\section*{How much signal must a sense amplifier receive?}

A DRAM chip contains $N$ sense amplifiers, and it is accepted when every one of them reads both data values correctly. This guide finds the signal that meets a chosen yield, by two routes. At each \textbf{Predict} prompt, cover the lines below it and write your own next step first.

\subsection*{Conventions and premises}

The differential input is $+V$ for a stored one and $-V$ for a stored zero, with $V>0$ the same for all amplifiers. Amplifier $i$ has an input-referred offset $X_i$, fixed for that amplifier. It outputs a one if its input plus $X_i$ is positive, and a zero if the sum is negative. The offsets are independent Gaussian variables with mean zero and standard deviation $S$. There is no other source of error and no repair. Write
\begin{equation}
a=\frac{V}{S\sqrt2},\qquad
\operatorname{erf}(a)=\frac{2}{\sqrt\pi}\int_0^a e^{-t^2}\,dt,\qquad
\operatorname{erfc}(a)=1-\operatorname{erf}(a),
\end{equation}
and let $\operatorname{erfcinv}$ be the inverse of $\operatorname{erfc}$. The yield is $Y$, and the allowed probability that the chip fails is $q$, with $0<q<1$.

The claim has two parts:
\begin{equation}
Y=\left[\operatorname{erf}\!\left(\frac{V}{S\sqrt2}\right)\right]^N,
\qquad
V\simeq S\sqrt2\,\operatorname{erfcinv}\!\left(\frac qN\right)\quad\text{for small } q .
\label{eq:claim}
\end{equation}

\subsection*{Route 1: count the successes}

\textbf{Predict.} Which offsets let one amplifier read both values?

A one is read correctly if $V+X_i>0$, a zero if $-V+X_i<0$. Together these give $-V<X_i<V$. Integrate the Gaussian density over this interval, with $x=S\sqrt2\,t$:
\begin{equation}
P(|X_i|<V)=\int_{-V}^{V}\frac{e^{-x^2/(2S^2)}}{S\sqrt{2\pi}}\,dx
=\frac{2}{\sqrt\pi}\int_0^{a}e^{-t^2}\,dt=\operatorname{erf}(a).
\end{equation}
Independence turns the probability that all $N$ succeed into a product of $N$ equal factors, which is the first part of (\ref{eq:claim}).

\textbf{Predict.} Set $Y=1-q$. What failure probability may a single amplifier have?

Taking the $N$th root gives
\begin{equation}
\operatorname{erfc}(a_*)=p_*=1-(1-q)^{1/N},
\label{eq:exact}
\end{equation}
so $V_*=S\sqrt2\,a_*$ meets the target exactly. The simpler choice is $a_q=\operatorname{erfcinv}(q/N)$. Its distance from $a_*$ can be bounded in three steps.

First, Bernoulli's inequality $(1-q/N)^N\ge 1-q$ gives $p_*\ge q/N$. Since $\operatorname{erfc}$ decreases, $a_*\le a_q$.

Second, substituting $t=a+s$ and using $(a+s)^2\ge a^2+s^2$ for $a,s\ge0$ gives
\begin{equation}
\operatorname{erfc}(a)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(a+s)^2}ds
\le e^{-a^2}.
\label{eq:tail}
\end{equation}

Third, on the interval from $a_*$ to $a_q$ the integrand $e^{-t^2}$ is at least $e^{-a_q^2}$, and by (\ref{eq:tail}) this is at least $q/N$. Hence
\begin{equation}
p_*-\frac qN=\frac{2}{\sqrt\pi}\int_{a_*}^{a_q}e^{-t^2}dt
\ge\frac{2}{\sqrt\pi}\,\frac qN\,(a_q-a_*).
\end{equation}
With $y=-\ln(1-q)/N$, the inequality $1-e^{-y}\le y$ gives $Np_*\le-\ln(1-q)$. Therefore
\begin{equation}
0\le a_q-a_*\le\frac{\sqrt\pi}{2}\left[\frac{-\ln(1-q)}{q}-1\right].
\label{eq:gap}
\end{equation}
The bracket behaves as $q/2$ when $q\to0$, so the gap vanishes in this limit, whatever the value of $N$. Multiplying $a_q$ by $S\sqrt2$ gives the second part of (\ref{eq:claim}).

\subsection*{Route 2: count the failures}

Start again from the premises, and look at the amplifiers that fail. A one is misread if $X_i<-V$, a zero if $X_i>V$. These events exclude each other and are equally likely, so one amplifier fails with probability $p=2P(X_i>V)$.

\textbf{Predict.} Add a fictitious second coordinate $X'$, independent of $X_i$ and with the same distribution. Why does this help?

The joint density $e^{-r^2/(2S^2)}/(2\pi S^2)$ depends on the radius $r$ alone. In polar coordinates the half-plane $X_i>V$ is $r>V/\cos\theta$ with $|\theta|<\pi/2$. The radial integral is elementary, and
\begin{equation}
p(a)=2\int_{-\pi/2}^{\pi/2}\frac{d\theta}{2\pi}\,e^{-V^2/(2S^2\cos^2\theta)}
=\frac2\pi\int_0^{\pi/2}e^{-a^2/\cos^2\theta}\,d\theta .
\label{eq:polar}
\end{equation}
Differentiate with respect to $a$ and put $t=\tan\theta$, so that $1/\cos^2\theta=1+t^2$ and $dt=d\theta/\cos^2\theta$:
\begin{equation}
\frac{dp}{da}=-\frac{4a}{\pi}e^{-a^2}\int_0^\infty e^{-a^2t^2}dt
=-\frac{2}{\sqrt\pi}e^{-a^2}.
\end{equation}
The integrand in (\ref{eq:polar}) is at most $e^{-a^2}$, so $p\to0$ as $a\to\infty$. Integrating back from infinity gives $p=\operatorname{erfc}(a)$.

Now let $K$ be the number of failing amplifiers on the chip.

\textbf{Predict.} Find a sum of binomial coefficients that equals 1 when $K=0$ and 0 when $K\ge1$.

The binomial expansion of $(1-1)^K$ does this: $\sum_{k=0}^{N}(-1)^k\binom Kk$. Here $\binom Kk$ counts the sets of $k$ amplifiers that all fail. There are $\binom Nk$ possible sets, and independence gives each the probability $p^k$. The mean of the sum is the yield:
\begin{equation}
Y=\sum_{k=0}^{N}(-1)^k\binom Nk p^k=(1-p)^N=[\operatorname{erf}(a)]^N .
\end{equation}

For the signal, no root is needed. Let $\mathbf 1_{K\ge1}$ be 1 if at least one amplifier fails and 0 otherwise. For every integer $K\ge0$,
\begin{equation}
K-\frac{K(K-1)}2\le \mathbf 1_{K\ge1}\le K .
\end{equation}
The left side is $K(3-K)/2$, which equals 0, 1, 1 for $K=0,1,2$ and is not positive for $K\ge3$. Taking means,
\begin{equation}
Np-\frac{N(N-1)}2p^2\le 1-Y\le Np .
\label{eq:bonf}
\end{equation}
Choose $p=q/N$, which means $V=S\sqrt2\,\operatorname{erfcinv}(q/N)$. Then
\begin{equation}
q-\frac{q^2}{2}\le 1-Y\le q .
\label{eq:guarantee}
\end{equation}
The chip's failure probability does not exceed its allowance, and it differs from $q$ by at most $q^2/2$. This is the second part of (\ref{eq:claim}).

\subsection*{Put numbers in}

Take a model chip with $N=$ 4 × 10⁶ amplifiers, an allowed failure probability $q=$ 0.01 and an assumed offset deviation $S=$ 6 mV.

\textbf{Predict.} How many standard deviations must the signal cover?

Each amplifier may fail with probability $q/N=$ 2.50 × 10⁻⁹. The inverse function gives $a_q=$ 4.22, so $V/S=$ 5.96 and
\begin{equation}
V=S\sqrt2\,a_q .
\end{equation}
For the model chip this is 35.8 mV. The exact condition (\ref{eq:exact}) gives a signal smaller by 0.0049 mV.

\textbf{Predict.} Does doubling $N$ at fixed $q$ and $S$ double the signal?

No. The argument of $\operatorname{erfcinv}$ becomes $q/(2N)$, and the required signal rises from 35.8 mV to 36.4 mV.

Each tenfold increase in $N$ raises the curves by only a few millivolts. They show the required signal $V=S\sqrt2\,\operatorname{erfcinv}(q/N)$ against the number of amplifiers, for $S=$ 6 mV and allowed failure probabilities $q=$ 0.001, 0.01 and 0.1. Making $q$ ten times smaller costs as much signal as making $N$ ten times larger, because only the ratio $q/N$ enters.

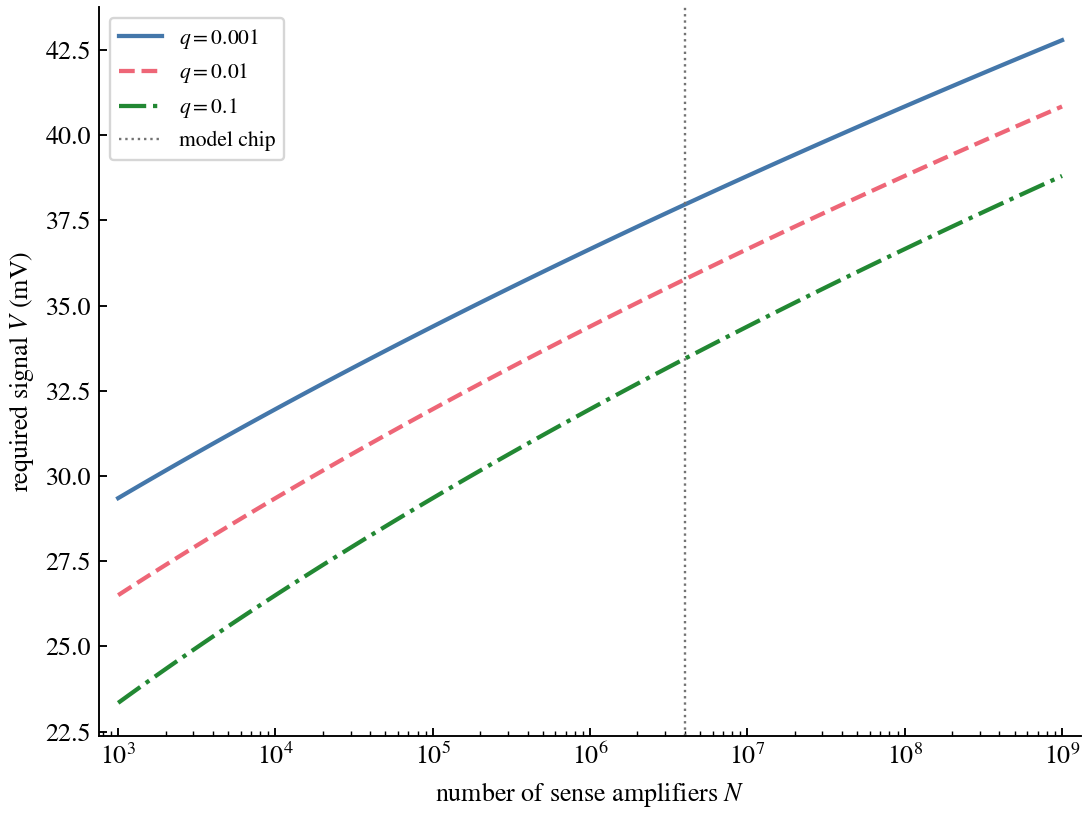

\subsection*{What each route assumes}

Both routes use the same decision rule, equal signal magnitudes for the two data values, and zero-mean Gaussian offsets of common deviation $S$. They use independence differently.

\begin{itemize}
\item \textbf{Route 1} needs the joint independence of all $N$ offsets to form the product. Its signal formula comes from inverting that product, so it rests on the same premise. The bound (\ref{eq:gap}) measures the approximation in signal.
\item \textbf{Route 2} needs joint independence for the yield formula. The upper bound in (\ref{eq:bonf}) uses the mean of $K$ alone, which is $Np$ even for correlated offsets. The lower bound needs independence of pairs. The fictitious coordinate $X'$ is a device for integration and adds no premise about the chip.
\end{itemize}

Thus, if the offsets are correlated but each keeps its Gaussian distribution, $V=S\sqrt2\,\operatorname{erfcinv}(q/N)$ still keeps the chip's failure probability at or below $q$.